**Problem.** In a model square lattice at 900 K, a walker's hopping rates vary from column to column but not along a column. Rates across and along the columns come from the same distribution: $w=\nu e^{-E/k_BT}$, with common $\nu$ and barriers $E$ spread uniformly over $\bar E\pm\Delta$. The map shows the long-time Gaussian for a walker released at the origin. Estimate $\Delta$.

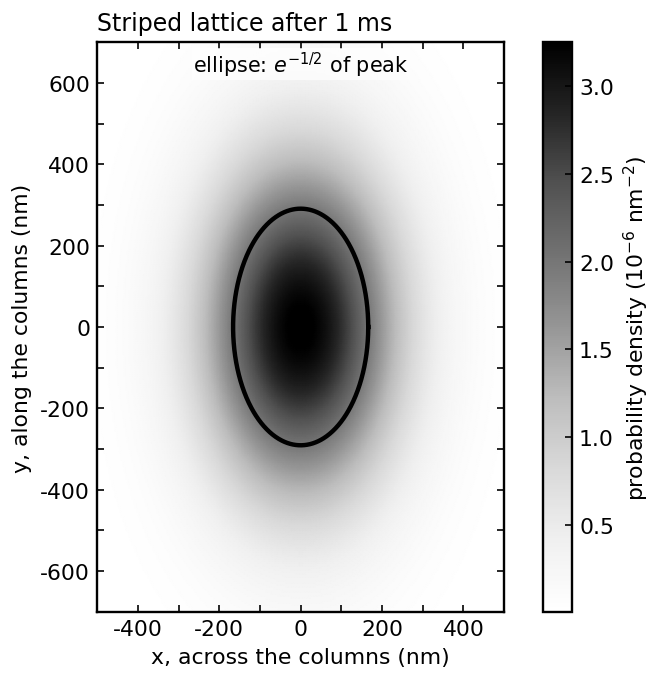

**Solution.** The semi-axes of the ellipse are the standard deviations $\sigma_x$ and $\sigma_y$. Read both and form $r=\sigma_y/\sigma_x$.

Across the columns, hops act in series, so $D_x\propto 1/\langle 1/w\rangle$. Along them, the walker samples all columns equally over time, so $D_y\propto\langle w\rangle$. With $\sigma^2=2Dt$ and $u=\Delta/k_BT$, the uniform spread gives

$$r=\sqrt{\langle w\rangle\langle 1/w\rangle}=\frac{\sinh u}{u}.$$

Elapsed time, lattice spacing, $\nu$ and $\bar E$ have all cancelled.

The right-hand side is 1.42 at $u=1.5$ and 1.81 at $u=2.0$. Placing your $r$ between them gives $u\approx1.9$. Since $k_BT=0.0776$ eV,

$$\Delta\approx1.9\times0.0776\ \text{eV}\approx0.15\ \text{eV}.$$

The fastest hop is then $e^{2u}\approx45$ times as frequent as the slowest, although the ellipse is less than twice as long as it is wide.